Dear colleague,

After a sudden large negative step, the ion sheath in front of your wafer grows as

s(t) = s0 [1 + (2/3) ωpi t]^(1/3).

Below I derive this law, its limits and the two leading corrections that bound its useful range. I then put in numbers for H2⁺ implantation into silicon at 30 kV.

PREMISES AND CONVENTIONS

The wafer is a planar equipotential surface facing a uniform plasma of density n0, with one species of singly charged ion of mass M. Ions start at rest and do not collide. At t = 0 the wafer drops by V0 > 0 below the plasma and stays there. Electrons leave the sheath at once, and no electrons are emitted by the wafer. The sheath edge is sharp, with zero field and zero potential. Units are SI, e is the positive elementary charge, and the electron temperature Te is in volts. Define

ωpi = [e² n0/(ε0 M)]^(1/2), u0 = (2eV0/M)^(1/2).

THE LAW

Before the ions move, the sheath is a uniform ion layer, the matrix. Integrating Poisson's equation from the edge gives V0 = e n0 s0²/(2ε0), hence

s0 = [2ε0V0/(e n0)]^(1/2), and u0 = ωpi s0.

Now take the current at each instant to be that of a steady Child sheath of the present thickness:

j = (4/9) ε0 (2e/M)^(1/2) V0^(3/2)/s².

Neglect Bohm inflow for the moment. The edge, moving at ds/dt, uncovers n0 ds/dt ions per unit area and time. Setting e n0 ds/dt = j and using ε0V0/(e n0) = s0²/2 gives

ds/dt = (2/9) u0 s0²/s².

With s(0) = s0, integration gives s³ = s0³ + (2/3) s0² u0 t. Since u0/s0 = ωpi, this is the cube-root law.

DIMENSIONAL ANALYSIS

Poisson's equation contains e n0/ε0, and the equation of motion contains e/M. Together with V0, t and s these are five quantities built from three independent units: volt, metre and second. Two dimensionless groups remain, so

s/s0 = S(τ), τ = ωpi t.

This form needs neither Child's law nor slow motion. It follows from the cold-ion premises with zero inflow. Child's law supplies the particular function

Q(τ) = (1 + 2τ/3)^(1/3).

I use S for the scaled thickness in general and Q for this quasi-static result.

SMALL AND LARGE τ

For small τ, the binomial series gives

Q = 1 + (2/9)τ − (4/81)τ² + …

For large τ it gives

Q = (2τ/3)^(1/3) [1 + 1/(2τ) − …].

The two terms in the bracket of the law are equal at τ = 3/2, where Q = 2^(1/3). I take this as the crossover.

The parameter dependences follow from the logarithmic slopes. Let p = (2τ/3)/(1 + 2τ/3), which rises from 0 to 1. Then

slope in t: p/3
slope in V0: 1/2
slope in n0: −1/2 + p/6
slope in M: −p/6.

Thus s goes from V0^(1/2) n0^(−1/2) at small τ to V0^(1/2) n0^(−1/3) M^(−1/6) t^(1/3) at large τ. Voltage has no crossover here, because ωpi does not contain V0. At fixed time, the crossover density is 9ε0M/(4e²t²), and the crossover mass is 4e²n0t²/(9ε0). Low density and high mass lie on the small-τ side; their leading corrections are those of the series above, with τ ∝ (n0/M)^(1/2).

WHEN IS THE FLOW QUASI-STATIC?

In a Child sheath, an ion at distance d from the edge has speed u0(d/s)^(2/3). Its transit time is therefore T = 3s/u0. During one transit the sheath grows by the fraction

ε = T (ds/dt)/s = 2/(3S²).

At the start ε = 2/3, so the premise of slow growth is not met there. The ion count shows the same problem. The matrix holds n0 s0 ions per area, while the wall field of a Child sheath, 4V0/(3s), implies (2/3)n0 s0 at s = s0.

The moving-ion problem can be treated without Child's law. Label each ion by its initial distance a from the wafer, in units of s0. As long as the ions keep their order, the charge between ion a and the edge is e n0 s0 (S − a). With position z also in units of s0, the equation of motion is

d²z/dτ² = −(S − a).

Ions with a ≤ 1 start at τ = 0. Those with a > 1 start when the growing edge reaches them. If θ is the time since release, in units of 1/ωpi, integrating twice and differentiating with respect to a gives

dz/da = 1 + θ²/2.

This is positive, so the order is indeed kept. Let A label the ion now reaching the wafer. The thickness and the voltage then impose two conditions:

∫ (1 + θ²/2) da = S
∫ (S − a)(1 + θ²/2) da = 1/2,

both integrals running from A to S.

Early motion. Put S = 1 + σ with small σ. To first order in σ and τ², the first condition gives A = τ²/2. The second becomes 1 + τ²/2 + 2σ − τ² = 1, so

S = 1 + τ²/4 + …

The growth starts quadratically, since the ions must first be accelerated. The linear term 2τ/9 of Q comes from imposing Child flow at τ = 0. The limit s → s0 is common to both.

Late motion. Seek a slowly growing solution with the next power of S included:

S³ = (2/3)τ + cS + K,

where K is a constant set by the start. Write x = S(S − a). The age of an ion is then

θ = (9/2) S x [1 − (x + c/3)/S² + …].

Let x = y at the wafer. To leading order both conditions give y = 2/3. Put y = (2/3)(1 + g/S²). At the next order, the thickness and voltage conditions give, respectively,

3g = 1/3 + 2c/3
2g = 14/45 + c/3.

Eliminating g yields c = 4/5. Therefore

S = Q + 4/(15Q) + (K − 1)/(3Q²) + …

The leading inertial correction to the thickness is a relative +4/(15Q²). It decays more slowly than the effect of the 1 inside the bracket of the law, which is of relative order 1/Q³. Keeping that 1 alone does not give the leading late correction of the moving-ion problem.

ION ENERGY

An expanding sheath also costs the ions some energy. In the Child profile the potential is −V0(d/s)^(4/3). At a fixed position it becomes more negative as the edge recedes, and the ion's total energy changes at the rate e ∂φ/∂t. Let r be the elapsed fraction of the transit time, so that d/s = r³. The energy change over the transit is

−eV0 (4/3) ε ∫ r(1 − r³) dr = −(2/5) ε eV0,

with r from 0 to 1. The impact energy is thus

W = eV0 [1 − 4/(15S²) + …].

It tends to eV0 from below as the growth slows.

BOHM INFLOW

At late times ions from the presheath compete with the uncovered ones. A collisionless ion reaches the Bohm speed uB = (eTe/M)^(1/2) after a potential drop Te/2. Boltzmann electrons then give an edge density n0 exp(−1/2). I model the added flux as n0 w, with w = exp(−1/2) uB constant from t = 0, and retain Child's law. With β = w/u0,

dS/dτ = 2/(9S²) − β.

The steady thickness is Sc = [2/(9β)]^(1/2), in units of s0. Expansion from S = 1 requires β < 2/9, or V0/Te > (81/8) exp(−1). For larger β this equation would make the sheath shrink, but the premise of an electron-free sheath requires V0 ≫ Te and hence small β. For Sc > 1, separation of variables gives

βτ = Sc [artanh(S/Sc) − artanh(1/Sc)] − (S − 1).

For S ≪ Sc, expansion of the inverse tangents gives

S = Q − (Q⁵ − 1)/(5 Sc² Q²) + …

The relative correction tends to −Q²/(5Sc²) for Q ≫ 1. Inflow reduces the thickness because it supplies part of the Child current that edge motion had to supply.

The crossover is where Q = Sc, at τ = (3/2)(Sc³ − 1). For Sc ≫ 1 the solution with inflow has then reached 0.818 of its steady thickness. Far beyond it, when S is close to Sc, the approach is exponential:

1 − S/Sc ≈ 2 exp{−2[1 + βτ/Sc]} for Sc ≫ 1,

with a time constant of (9/4)Sc³/ωpi.

THE USEFUL WINDOW

Let δ be the tolerated relative size of each leading correction. Inertia sets a lower limit and inflow an upper one:

4/(15δ) ≤ Q² ≤ 5δ Sc².

The window is open if δ ≥ 2/(5√3 Sc). Since Sc ∝ (V0/Te)^(1/4), the smallest attainable δ falls as (Te/V0)^(1/4). Raising the voltage sixteenfold halves it. Density does not enter the limits on Q; it rescales the lengths and times in the window by n0^(−1/2). At Q² = (2/√3)Sc the two corrections cancel, if Q⁻⁵ is dropped against 1. The start constant K is outside this criterion.

YOUR IMPLANTER

The ion mass is 2.016 amu. I use an assumed plasma density of 10¹⁰ cm⁻³ and an assumed electron temperature of 3 V. The results belong to this model plasma. The silicon enters as the planar equipotential target, so none of its bulk constants is needed.

The scales are

matrix thickness: s0 = 1.82 cm
ion plasma frequency: ωpi = 9.31 × 10⁷ s⁻¹
full-fall speed: u0 = 1.69 × 10⁶ m/s
inflow ratio: β = 0.00429
steady thickness: Sc s0 = 13.1 cm.

For δ = 5 %, the times order themselves as follows:

16.1 ns: the two terms in the law are equal
182 ns: inertia drops to the tolerance
735 ns: inflow rises to the tolerance
6.00 µs: the cube-root law reaches the steady thickness.

The smallest δ for which a window exists is 3.21 %.

The inertial correction falls with pulse length while the inflow correction rises, and both stay below the tolerance of 5 % only between the two marked times. The curves give the magnitudes of these leading corrections, relative to the cube-root thickness, for H2⁺ at 30 kV, n0 = 10¹⁰ cm⁻³ and Te = 3 V.

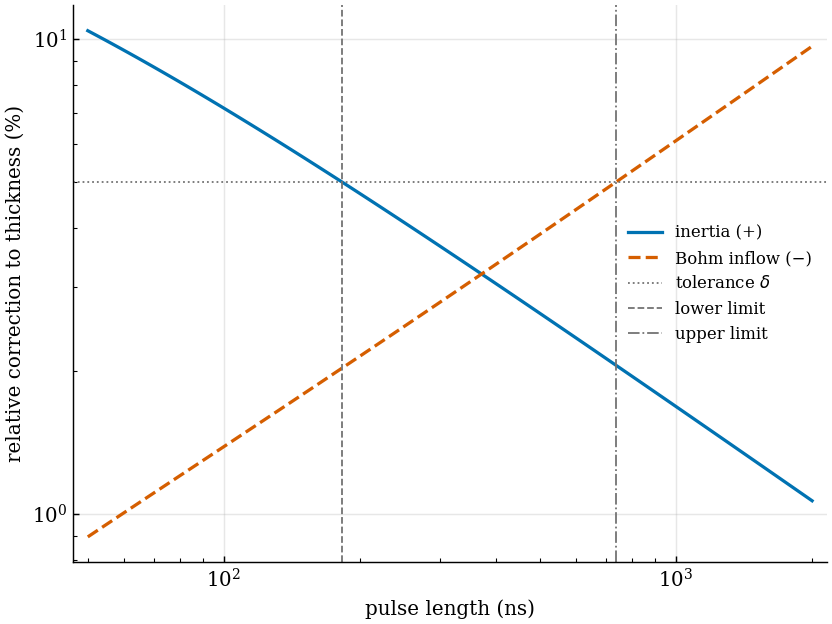

Take a pulse of 500 ns, which lies inside the window. Then τ = 46.5, and the cube-root law gives s = 5.78 cm. Inertia changes this by +2.64 % and inflow by −3.88 %. Adding these separately derived first-order terms gives 5.71 cm. The start constant is not included: each unit of K − 1 would add 1.04 %. At this pulse length the crossover density is 1.04 × 10⁷ cm⁻³, below the assumed density, so the scaling is on the n0^(−1/3) side.

An ion striking at the end of the pulse has W = 29.2 keV to this order. If its two hydrogen atoms separate at impact with the speed of the ion, each carries half of that.

The fluence follows from the label A, since all ions initially closer than A s0 have landed. With A = S − 2/(3S) and the inertial correction to S, the zero-inflow result is

D = n0 s0 [Q − 2/(5Q)],

up to terms of order n0 s0/Q². For your pulse this is 5.55 × 10¹⁰ ions per cm², or twice that number of hydrogen atoms.

For a scan that tests the cube-root law, vary the pulse length between 182 and 735 ns and plot s³ against t. The slope predicted by the law is (2/3)s0²u0, which scales as V0^(3/2) n0^(−1) M^(−1/2). If you change the density, rescale the two time limits by n0^(−1/2); if you change the voltage, recompute the upper one from Sc.